\section*{Emitter-limited gain of a 4H-SiC npn transistor with a frozen-out base}

\subsection*{Problem}

A model npn transistor with the band gap of 4H-SiC works at $T=200\,\mathrm{K}$. Emitter and base are uniformly doped and uncompensated. The collector--base voltage is zero. The table lists the data; every entry marked ``assumed'' is a parameter of the model, so the results belong to the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
Emitter donor density $N_D$ & $5 \times 10^{18}\,\mathrm{cm^{-3}}$ & given\\
Base acceptor density $N_A$ & $2 \times 10^{17}\,\mathrm{cm^{-3}}$ & given\\
Neutral base width $W_B$ & $0.5\,\mathrm{\mu m}$ & given\\
Neutral emitter width $W_E$ & $2\,\mathrm{\mu m}$ & given\\
Collector current density $J_C$ & $1\,\mathrm{A\,cm^{-2}}$ & given\\
Gap without narrowing $E_g$ & $3.26\,\mathrm{eV}$ & compiled value, Deguchi 2016\\
$N_C$ at $300\,\mathrm{K}$ & $2 \times 10^{19}\,\mathrm{cm^{-3}}$ & assumed\\
$N_V$ at $300\,\mathrm{K}$ & $2.5 \times 10^{19}\,\mathrm{cm^{-3}}$ & assumed\\
Donor ionisation energy $E_D$ & $60\,\mathrm{meV}$ & assumed\\
Acceptor ionisation energy $E_A$ & $200\,\mathrm{meV}$ & assumed\\
Gap narrowing, emitter $\Delta_E$ & $60\,\mathrm{meV}$ & assumed\\
Gap narrowing, base $\Delta_B$ & $10\,\mathrm{meV}$ & assumed\\
Electron diffusivity, base $D_{nB}$ & $5\,\mathrm{cm^2\,s^{-1}}$ & assumed\\
Hole diffusivity, emitter $D_{pE}$ & $1\,\mathrm{cm^2\,s^{-1}}$ & assumed\\
Hole diffusion length, emitter $L_{pE}$ & $0.5\,\mathrm{\mu m}$ & assumed\\
Electron diffusion length, base $L_{nB}$ & $20\,\mathrm{\mu m}$ & assumed\\
\end{tabular}
\end{center}

The compiled gap has no stated temperature; the model uses it at $200\,\mathrm{K}$. The effective densities of states $N_C$ and $N_V$ are equal in emitter and base and scale as $T^{3/2}$. The assumed level degeneracies are 2 for donors and 4 for acceptors.

\begin{enumerate}
\item[(a)] Find the majority densities $n_E$ and $p_B$.
\item[(b)] Derive the emitter-limited gain $\beta=J_C/J_B$ and evaluate it.
\item[(c)] Find the base--emitter voltage, and check low injection and the emitter limit.
\item[(d)] Does the gain rise or fall on slight heating, if diffusivities, diffusion lengths and gap narrowings stay fixed?
\end{enumerate}

\subsection*{Premises and conventions}

Current densities are magnitudes, and $q>0$ is the elementary charge. Carriers obey Boltzmann statistics, injection is low, and the quasi-Fermi levels are flat across the emitter--base depletion layer. Recombination in that layer and at the surface is left out of the model. The emitter contact holds the excess hole density at zero.

\subsection*{(a) Majority densities}

The ionised acceptor density follows from the level occupation. With $p_B=N_V\exp[(E_v-E_F)/kT]$ it becomes
\begin{equation}
N_A^-=\frac{N_A}{1+p_B/p_1},\qquad p_1=\frac{N_V}{4}\,e^{-E_A/kT}.
\end{equation}
Neutrality, $p_B=N_A^-$, gives $p_B^2+p_1p_B-p_1N_A=0$. Its positive root is
\begin{equation}
p_B=\frac{p_1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).
\end{equation}
The same steps for donors give
\begin{equation}
n_E=\frac{n_1}{2}\left(\sqrt{1+\frac{4N_D}{n_1}}-1\right),\qquad n_1=\frac{N_C}{2}\,e^{-E_D/kT}.
\end{equation}

At $200\,\mathrm{K}$, $kT=17.2\,\mathrm{meV}$, $N_C=1.09 \times 10^{19}\,\mathrm{cm^{-3}}$ and $N_V=1.36 \times 10^{19}\,\mathrm{cm^{-3}}$. Hence
\begin{align}
p_1&=3.10 \times 10^{13}\,\mathrm{cm^{-3}}, & p_B&=2.48 \times 10^{15}\,\mathrm{cm^{-3}},\\
n_1&=1.67 \times 10^{17}\,\mathrm{cm^{-3}}, & n_E&=8.35 \times 10^{17}\,\mathrm{cm^{-3}}.
\end{align}
The ionised fractions are $1.24\,\%$ in the base and $16.7\,\%$ in the emitter. The ratio $n_E/N_C=0.0767$ is below one tenth, which supports the use of Boltzmann statistics.

\subsection*{(b) Gain}

Gap narrowing raises the equilibrium product of electron and hole densities in each region $i=E,B$:
\begin{equation}
n_i^2=N_CN_V\,e^{-(E_g-\Delta_i)/kT}.
\end{equation}
The equilibrium minority densities are therefore $n_{B0}=n_B^2/p_B$ and $p_{E0}=n_E'^2/n_E$, where $n_B^2$ and $n_E'^2$ denote this product for base and emitter. At base--emitter voltage $V$, the excess minority densities at the depletion edges are
\begin{equation}
\delta n(0)=n_{B0}\left(e^{qV/kT}-1\right),\qquad
\delta p(0)=p_{E0}\left(e^{qV/kT}-1\right).
\end{equation}

\textbf{Base.} Without recombination, $d^2\delta n/dx^2=0$. Zero collector--base voltage sets $\delta n(W_B)=0$, so the profile is a straight line and
\begin{equation}
J_C=\frac{qD_{nB}\,\delta n(0)}{W_B}.
\end{equation}

\textbf{Emitter.} Let $y$ run from the depletion edge into the emitter. The equation $d^2\delta p/dy^2=\delta p/L_{pE}^2$ with $\delta p(W_E)=0$ has the solution
\begin{equation}
\delta p(y)=\delta p(0)\,\frac{\sinh[(W_E-y)/L_{pE}]}{\sinh(W_E/L_{pE})}.
\end{equation}
The hole current entering the emitter is
\begin{equation}
J_{pE}=\frac{qD_{pE}\,\delta p(0)}{L_{pE}}\coth\frac{W_E}{L_{pE}}
\;\longrightarrow\;\frac{qD_{pE}\,\delta p(0)}{L_{pE}}
\quad\text{for } W_E\gg L_{pE}.
\end{equation}

In the emitter limit $J_B=J_{pE}$. The voltage factor, $N_CN_V$ and $E_g$ cancel in the ratio:
\begin{equation}
\boxed{\;\beta=\frac{D_{nB}\,L_{pE}\,n_E}{D_{pE}\,W_B\,p_B}\,
\exp\left(-\frac{\Delta_E-\Delta_B}{kT}\right)\;}
\end{equation}

The factors are
\begin{align}
\frac{D_{nB}}{D_{pE}}&=\frac{5\,\mathrm{cm^2\,s^{-1}}}{1\,\mathrm{cm^2\,s^{-1}}}=5, &
\frac{L_{pE}}{W_B}&=\frac{0.5\,\mathrm{\mu m}}{0.5\,\mathrm{\mu m}}=1,\\
\frac{n_E}{p_B}&=337, &
\exp\left(-\frac{50\,\mathrm{meV}}{17.2\,\mathrm{meV}}\right)&=0.0550.
\end{align}
Their product is $\beta=92.7$. Inserting the doping densities $N_D/N_A$ in place of $n_E/p_B$ would give $6.87$. The gain is higher with incomplete ionisation because the base loses a larger fraction of its majority carriers than the emitter does.

\subsection*{(c) Voltage and checks}

The collector current fixes the injected density:
\begin{equation}
\delta n(0)=\frac{J_CW_B}{qD_{nB}}=6.24 \times 10^{13}\,\mathrm{cm^{-3}}.
\end{equation}
This is $2.52\,\%$ of $p_B$. In the emitter, $\delta p(0)=J_CL_{pE}/(\beta qD_{pE})=3.37 \times 10^{12}\,\mathrm{cm^{-3}}$, which is smaller still relative to $n_E$. Injection is low on both sides.

For $e^{qV/kT}\gg1$, the edge condition in the base gives
\begin{equation}
V=\frac{E_g-\Delta_B}{q}-\frac{kT}{q}\ln\frac{N_CN_V}{\delta n(0)\,p_B}=2.89\,\mathrm{V}.
\end{equation}
The gap thus sets the voltage although it cancels from the gain.

Two corrections test the emitter limit. A finite emitter multiplies the hole current by $\coth(W_E/L_{pE})=1.0007$. With electron lifetime $\tau=L_{nB}^2/D_{nB}$, the straight-line profile gives the base recombination current
\begin{equation}
J_r=\frac{q}{\tau}\int_0^{W_B}\delta n\,dx=\frac{q\,\delta n(0)W_B}{2\tau},
\qquad \frac{J_r}{J_C}=\frac{W_B^2}{2L_{nB}^2}=3.13 \times 10^{-4}.
\end{equation}
Adding both effects to the base current gives
\begin{equation}
\beta'=\left[\frac{\coth(W_E/L_{pE})}{\beta}+\frac{W_B^2}{2L_{nB}^2}\right]^{-1}=90.0,
\end{equation}
which is $2.9\,\%$ below $\beta$. Hole injection into the emitter dominates the base current.

\subsection*{(d) Slight heating}

Differentiating the logarithm of $p_B^2=p_1(N_A-p_B)$ gives
\begin{equation}
\frac{d\ln p_B}{dT}=s_B\,\frac{d\ln p_1}{dT},\qquad
s_B=\frac{N_A-p_B}{2N_A-p_B},\qquad
\frac{d\ln p_1}{dT}=\frac{\tfrac32kT+E_A}{kT^2}.
\end{equation}
The emitter follows with $s_E=(N_D-n_E)/(2N_D-n_E)$ and $E_D$. Therefore
\begin{equation}
\frac{d\ln\beta}{dT}=\frac{s_E\left(\tfrac32kT+E_D\right)-s_B\left(\tfrac32kT+E_A\right)+\Delta_E-\Delta_B}{kT^2}.
\end{equation}

\begin{center}
\begin{tabular}{lr}
Contribution & $\%\,\mathrm{K^{-1}}$\\ \hline
Donor ionisation in the emitter & $1.13$\\
Acceptor ionisation in the base & $-3.26$\\
Gap-narrowing factor & $1.45$\\
Sum & $-0.673$\\
\end{tabular}
\end{center}

Acceptor ionisation lowers the gain, while the other two contributions raise it. With these parameters the base term outweighs their sum, so the gain falls on heating. The sign reverses when
\begin{equation}
s_E\left(\tfrac32kT+E_D\right)+\Delta_E-\Delta_B>s_B\left(\tfrac32kT+E_A\right).
\end{equation}

The temperature $T$ is varied in the plot of the emitter-limited gain $\beta$, while all other data of the table, including diffusivities, diffusion lengths and gap narrowings, stay fixed. With incomplete ionisation the gain falls over the whole plotted range, whereas with $N_D/N_A$ in place of $n_E/p_B$ it rises. The two curves approach each other on heating.

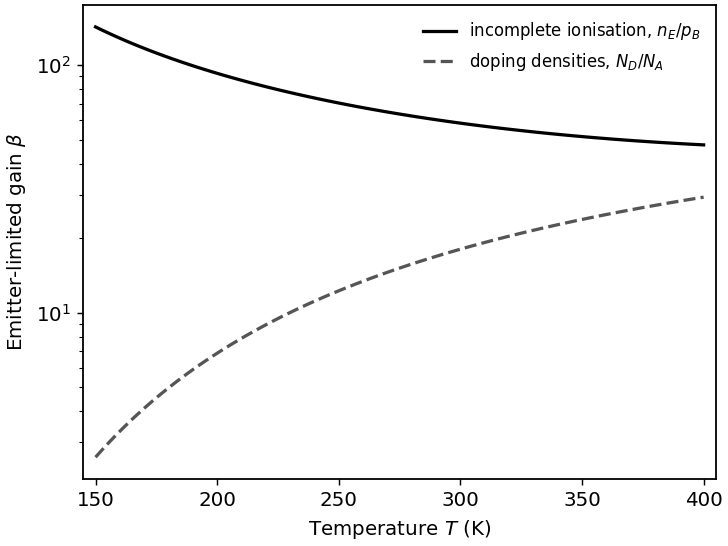

